\section*{Crossover temperature for thermal release of fluorine: limits and scaling}

\subsection*{1. Premises and result}

A fluorine carrier decomposes in a reaction with at least one gaseous species. Conventions:
\begin{itemize}
\item Stoichiometric numbers $\nu_i$ are positive for products and negative for reactants. $\Delta n=\sum_{\rm gas}\nu_i$ is the increase in gas moles.
\item $\Delta H$ and $\Delta S$ are the standard reaction enthalpy and entropy, per mole of reaction as written, at standard pressure $p^\circ=1$ bar. Both are taken as constant in $T$ until Section 7.
\item Gases are ideal, and each gaseous species has the same partial pressure $p$. Condensed species, if any, are pure and have unit activity.
\end{itemize}
Each gas contributes $\nu_i RT\ln(p/p^\circ)$ to the reaction Gibbs energy. Summation gives
\begin{equation}
\Delta G=\Delta H-T\Delta S+\Delta n\,RT\ln\frac{p}{p^\circ}=\Delta H-T\,D,
\qquad D=\Delta S-\Delta n\,R\ln\frac{p}{p^\circ}.
\end{equation}
Decomposition is called favourable when $\Delta G<0$ at this composition. For $\Delta H>0$ and $D>0$ this means
\begin{equation}
T>T^*=\frac{\Delta H}{\Delta S-\Delta n\,R\ln(p/p^\circ)} .
\end{equation}
Both sign conditions matter. The other cases follow from $\Delta G=\Delta H-TD$:
\begin{itemize}
\item $\Delta H>0$, $D\le 0$: unfavourable at every $T>0$.
\item $\Delta H<0$, $D\ge 0$: favourable at every $T>0$.
\item $\Delta H<0$, $D<0$: favourable below $\Delta H/D$, unfavourable above.
\end{itemize}

\textbf{Setting.} For
\begin{equation}
\mathrm{SF_6(g)\rightarrow SF_4(g)+F_2(g)}
\end{equation}
$\Delta n=1+1-1=1$. Each of the three gases is at 10 mbar, so their total pressure is 30 mbar. The model uses an assumed $\Delta H$ of 450 kJ/mol and an assumed $\Delta S$ of 200 J/(mol K). It contains these three species and no fluorine atoms. All temperatures below are results of this model. They begin with
\begin{center}
$T^*=$ 1888 K at 10 mbar, against 2250 K at $p=p^\circ$.
\end{center}

\subsection*{2. Dimensional analysis}

Seven quantities enter: $T^*,\Delta H,\Delta S,R,\Delta n,p,p^\circ$. Their independent dimensions are molar energy, temperature and pressure. Four dimensionless groups remain:
\begin{equation}
\tau=\frac{RT^*}{\Delta H},\qquad s=\frac{\Delta S}{R},\qquad \Delta n,\qquad \frac{p}{p^\circ}.
\end{equation}
Dimensional analysis gives $\tau=f(s,\Delta n,p/p^\circ)$. The result of Section 1 fixes the function:
\begin{equation}
\tau=\frac{1}{s-\Delta n\ln(p/p^\circ)} .
\end{equation}
For $\Delta S>0$ the three arguments merge into one. With
\begin{equation}
T_0=\frac{\Delta H}{\Delta S},\qquad x=\frac{\Delta n\,R\ln(p/p^\circ)}{\Delta S},
\qquad\text{one has}\qquad \frac{T^*}{T_0}=\frac{1}{1-x},\quad x<1 .
\end{equation}
All such carriers fall on this one curve. $T_0$ sets the scale, and $x$ compares the entropy of the pressure change with the standard reaction entropy.

Two invariances check the form.
\begin{itemize}
\item \emph{Scaling of the equation.} Multiplying the reaction by $k>0$ multiplies $\Delta H$, $\Delta S$ and $\Delta n$ by $k$. The factor cancels in $T^*$.
\item \emph{Change of standard pressure.} Going from $p^\circ$ to $p'$ replaces $\Delta S$ by $\Delta S-\Delta n\,R\ln(p'/p^\circ)$ and $\ln(p/p^\circ)$ by $\ln(p/p')$. The two changes cancel in $D$.
\end{itemize}
In the setting $s=$ 24.1, $\tau=$ 0.0349 and $|x|=$ 0.191, with $x$ negative.

\subsection*{3. Pressure}

Take $\Delta n>0$ and $\Delta S>0$ first.

\textbf{(a) Near standard pressure, $|x|\ll 1$.} The geometric series gives
\begin{equation}
T^*=T_0\left(1+x+x^2+\dots\right),\qquad
\frac{1}{1-x}-\sum_{k=0}^{m}x^k=\frac{x^{m+1}}{1-x}.
\end{equation}
Dividing the remainder by $1/(1-x)$ shows that truncation after $x^m$ leaves the relative error $-x^{m+1}$. The leading correction in physical variables is
\begin{equation}
T^*-T_0\simeq \frac{\Delta n\,R\,\Delta H}{\Delta S^2}\ln\frac{p}{p^\circ}.
\end{equation}
In the setting the first-order form gives 1819 K, which is 3.7\% below $T^*$. The second-order form gives 1902 K, which is 0.70\% above it.

\textbf{(b) Low pressure, $x\ll -1$.} Put $\Lambda=\ln(p^\circ/p)>0$. Then
\begin{equation}
T^*=\frac{\Delta H}{\Delta n\,R\Lambda}\,\frac{1}{1+s/(\Delta n\Lambda)}
\simeq\frac{\Delta H}{\Delta n\,R\Lambda}\left(1-\frac{s}{\Delta n\,\Lambda}\right).
\end{equation}
The standard entropy has become the correction. $T^*$ tends to zero as $p\to 0$, but as an inverse logarithm.

\textbf{(c) Crossover between (a) and (b).} The leading laws $T_0$ and $\Delta H/(\Delta n R\Lambda)$ are equal at $x=-1$, that is at
\begin{equation}
p_-=p^\circ e^{-s/\Delta n},\qquad T^*(p_-)=\tfrac12 T_0 .
\end{equation}
In the model $p_-$ is 3.57 × 10⁻⁶ Pa and $T^*(p_-)$ is 1125 K. The pressure of the setting lies above $p_-$ and below $p^\circ$, hence on the side of regime (a).

How does the crossover temperature pass from one leading law to the other as the pressure falls? The plot shows $T^*/T_0$ against $-x$ on logarithmic axes, with both leading laws; for $\Delta n>0$ and $\Delta S>0$ the curve holds for every carrier, and pressure falls to the right. The full result stays below both laws and is half their common value where they meet, at $p_-$, while the setting lies at $-x=$ 0.191, on the side where the curve bends towards $T_0$.

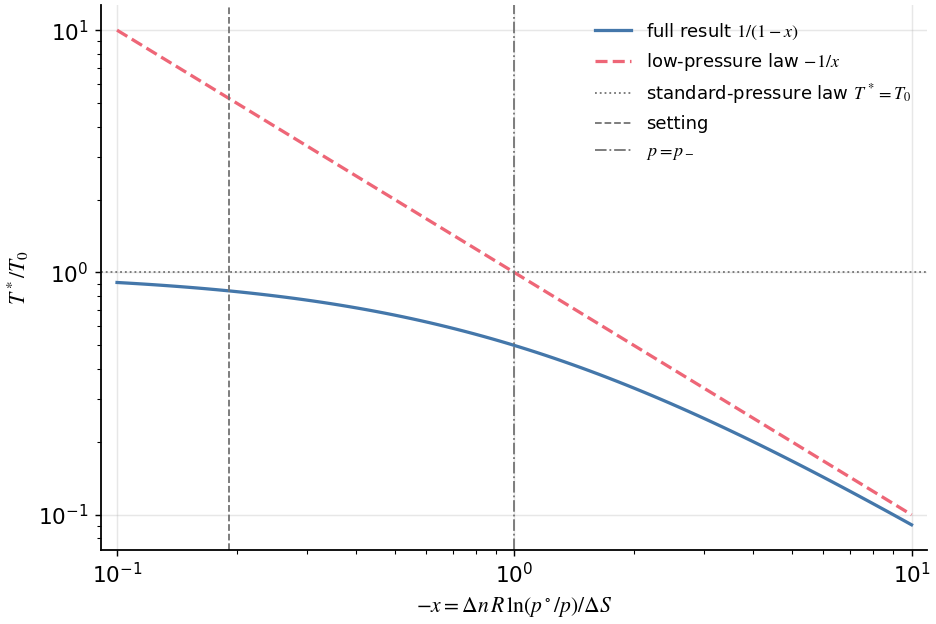

\textbf{(d) High pressure.} $D$ vanishes at $x=1$, that is at
\begin{equation}
p_+=p^\circ e^{s/\Delta n},\qquad p_-\,p_+=(p^\circ)^2 .
\end{equation}
Put $p=p_+(1-\varepsilon)$ with $0<\varepsilon\ll1$. Then $D=-\Delta n\,R\ln(1-\varepsilon)$ and
\begin{equation}
T^*=\frac{\Delta H}{-\Delta n\,R\ln(1-\varepsilon)}
\simeq\frac{\Delta H}{\Delta n\,R\,\varepsilon}\left(1-\frac{\varepsilon}{2}\right).
\end{equation}
$T^*$ diverges as the inverse distance from $p_+$. At and above $p_+$ no temperature makes the decomposition favourable. The model value of $p_+$ is 2.80 × 10¹⁵ Pa. It is a property of the formula under the ideal-gas premise.

\textbf{(e) Other values of $\Delta n$.} For $\Delta n=0$ pressure drops out and $T^*=T_0$. For $\Delta n<0$ use
\begin{equation}
T^*(\Delta n,\,p/p^\circ)=T^*(-\Delta n,\,p^\circ/p),
\end{equation}
so regimes (b) and (d) exchange places: compression lowers $T^*$, and expansion leads to the pole. At fixed $\Delta S$ and $p<p^\circ$, the correction is linear in $\Delta n$ while $|\Delta n|\ll s/\Lambda$. The crossover in $\Delta n$ is at $s/\Lambda$, which is 5.22 in the setting, against the actual $\Delta n=1$.

\textbf{Numbers.} Let $p=10^{-k}p^\circ$. The last column is the width $w=R(T^*)^2/\Delta H$ derived in Section 5.

\begin{center}
\begin{tabular}{cccc}
\hline
$k$ & $T^*$ (K) & $T_0(1+x)$ (K) & $w$ (K)\\
\hline
0 & 2250 & 2250 & 93.5\\
1 & 2053 & 2035 & 77.9\\
2 & 1888 & 1819 & 65.9\\
3 & 1748 & 1604 & 56.5\\
4 & 1627 & 1388 & 48.9\\
\hline
\end{tabular}
\end{center}
The row $k=2$ is the setting.

\subsection*{4. Entropy and enthalpy}

\textbf{Entropy.} Fix $p<p^\circ$ and $\Delta n>0$, and let $b=\Delta n\,\Lambda$. Then $\tau=1/(s+b)$, with the limits
\begin{equation}
\tau\simeq\frac1s\left(1-\frac bs\right)\ (s\gg b),\qquad
\tau\simeq\frac1b\left(1-\frac sb\right)\ (|s|\ll b).
\end{equation}
\begin{itemize}
\item The crossover is at $s=b$, that is $\Delta S=\Delta n R\Lambda$. In the setting this entropy is 38.3 J/(mol K).
\item At $\Delta S=0$ the crossover temperature is finite: $T^*=\Delta H/(\Delta nR\Lambda)$. Low pressure alone supplies the driving entropy.
\item For $-b<s<0$ a crossover still exists, although none exists at $p^\circ$. It diverges as $1/(s+b)$ when $s\to -b$ from above.
\end{itemize}

\textbf{Enthalpy.} At fixed $D>0$, $T^*$ is proportional to $\Delta H$ over the whole range $\Delta H>0$. There is no crossover in this parameter and no correction to the linear law. $T^*\to0$ as $\Delta H\to0^+$.

\textbf{Sensitivities.} Differentiate $\ln T^*=\ln\Delta H-\ln D$ at fixed $\Delta n$ and use $1/D=T^*/\Delta H$:
\begin{equation}
\frac{dT^*}{T^*}=\frac{d\Delta H}{\Delta H}-\frac{T^*}{\Delta H}\,d\Delta S+\Delta n\,\tau\,d\ln p .
\end{equation}
In the setting, raising $\Delta H$ by 10 kJ/mol raises $T^*$ by 42.0 K. Raising $\Delta S$ by 10 J/(mol K) lowers it, to first order, by 79.3 K.

\subsection*{5. Slope in pressure and width in temperature}

Since $1/T^*=D/\Delta H$, the inverse crossover temperature is linear in $\ln p$:
\begin{equation}
\frac{1}{T^*(p_2)}-\frac1{T^*(p_1)}=-\frac{\Delta n\,R}{\Delta H}\ln\frac{p_2}{p_1},
\qquad
\frac{dT^*}{d\ln p}=\frac{\Delta n\,R(T^*)^2}{\Delta H}.
\end{equation}
\textbf{Dilution.} An unreactive diluent, added at fixed total pressure so that all three partial pressures fall by the factor 10, moves the setting from $k=2$ to $k=3$. $T^*$ falls by 140 K.

The distance from the crossover at fixed $p$ is measured by $q=K/Q$. Here $K=\exp(-\Delta H/RT+\Delta S/R)$ is the equilibrium constant and $Q=(p/p^\circ)^{\Delta n}$ the reaction quotient. From $\Delta G=-RT\ln q$,
\begin{equation}
\ln q=\frac{D}{R}-\frac{\Delta H}{RT}=\frac{\Delta H}{R}\left(\frac1{T^*}-\frac1T\right).
\end{equation}
\begin{itemize}
\item \emph{Close to $T^*$.} With $\delta=(T-T^*)/T^*$,
\begin{equation}
\ln q=\frac1\tau\,\frac{\delta}{1+\delta}\simeq\frac{T-T^*}{w}\,(1-\delta),\qquad w=\frac{R(T^*)^2}{\Delta H}=\tau T^*.
\end{equation}
\item \emph{$T\ll T^*$.} $\ln q\simeq-\Delta H/RT$, with the constant correction $D/R$.
\item \emph{$T\gg T^*$.} $\ln q\to D/R$, with the correction $-\Delta H/RT$.
\end{itemize}
The last two leading terms have equal magnitude at $T=T^*$, where they cancel. To leading order, $w$ is the temperature step that changes $q$ by the factor $e$. For $\Delta n=1$ it also equals $dT^*/d\ln p$. In the setting $w=$ 65.9 K.

\subsection*{6. Meaning of the crossover for conversion}

Start from pure SF$_6$ and let it equilibrate at fixed total pressure $P$. If a fraction $\alpha$ has decomposed, the amounts of SF$_6$, SF$_4$ and F$_2$ are in the ratio $(1-\alpha):\alpha:\alpha$, with sum $1+\alpha$. Hence
\begin{equation}
K=\frac{\alpha^2}{1-\alpha^2}\,\frac{P}{p^\circ}.
\end{equation}
Choose $P=3p$, the total pressure of the equal-pressure mixture. With $q=Kp^\circ/p$,
\begin{equation}
\alpha=\left(1+\frac3q\right)^{-1/2}.
\end{equation}
At $T=T^*$, $q=1$ and $\alpha=1/2$. The crossover is therefore the temperature of half decomposition at total pressure $3p$. Limits:
\begin{equation}
\alpha\simeq\sqrt{\frac q3}\left(1-\frac q6\right)\ (q\ll1),\qquad
1-\alpha\simeq\frac{3}{2q}\left(1-\frac{9}{4q}\right)\ (q\gg1),
\end{equation}
\begin{equation}
\alpha\simeq\frac12+\frac{3}{16}\ln q\ \ (|\ln q|\ll1).
\end{equation}
The two outer leading laws, $\sqrt{q/3}$ and $1$, meet at $q=3$, where $\alpha=1/\sqrt2$.

To find the temperature for a chosen $\alpha$, insert $q=3\alpha^2/(1-\alpha^2)$ into $\ln q$ of Section 5:
\begin{equation}
T_\alpha=\frac{T^*}{1-\tau\ln\left[3\alpha^2/(1-\alpha^2)\right]} .
\end{equation}
In the setting $\alpha=1/10$ is reached at 1683 K and $\alpha=9/10$ at 2073 K. Some fluorine is thus released below $T^*$. The criterion $\Delta G<0$ refers to the equal-pressure mixture and is no threshold for the first release.

\subsection*{7. Leading correction from heat capacity}

Now let the reaction heat capacity $\Delta C_p$ be a nonzero constant, and let $\Delta H$ and $\Delta S$ be the values at a reference temperature $T_r$. Kirchhoff's relations add $\Delta C_p(T-T_r)$ to the enthalpy and $\Delta C_p\ln(T/T_r)$ to the entropy. The crossover condition becomes
\begin{equation}
\Delta H-TD+\Delta C_p\left[T-T_r-T\ln\frac{T}{T_r}\right]=0 .
\end{equation}
Divide by $\Delta H$ and put $z=T/T^*$, $r=T_r/T^*$, $\eta=\Delta C_p/D$:
\begin{equation}
1-z+\eta f(z)=0,\qquad f(z)=z-r-z\ln\frac zr,\qquad f'(z)=-\ln\frac zr .
\end{equation}
Insert $z=1+\eta z_1+\eta^2z_2$. The first order gives $z_1=f(1)$ and the second $z_2=f(1)f'(1)$. Therefore
\begin{equation}
\frac{T-T^*}{T^*}\simeq\eta\,f(1)\left(1-\eta\ln\frac{T^*}{T_r}\right),\qquad
f(1)=1-r+\ln r .
\end{equation}
\begin{itemize}
\item \emph{Sign.} $1-r+\ln r$ has its maximum, zero, at $r=1$. To first order a negative $\Delta C_p$ raises the crossover and a positive one lowers it.
\item \emph{$T^*$ near $T_r$.} With $y=T^*/T_r$, the bracket divided by $T_r$ is $y-1-y\ln y\simeq-\frac12(y-1)^2+\frac16(y-1)^3$. The shift is quadratic in the temperature gap.
\item \emph{$T^*\gg T_r$.} $f(1)\simeq-\ln(T^*/T_r)+1$, with the correction $-T_r/T^*$.
\item \emph{Crossover in $\Delta C_p$.} The second-order term equals the first in magnitude at $|\Delta C_p|=D/|\ln(T^*/T_r)|$, which is 130 J/(mol K) in the setting.
\end{itemize}
Take $T_r=$ 300 K and an assumed $\Delta C_p$ of magnitude 10 J/(mol K) and negative sign. The first-order shift is 79.1 K, and the second-order form gives 85.2 K. Numerical solution of the full condition gives 85.8 K, so the model crossover moves to 1974 K.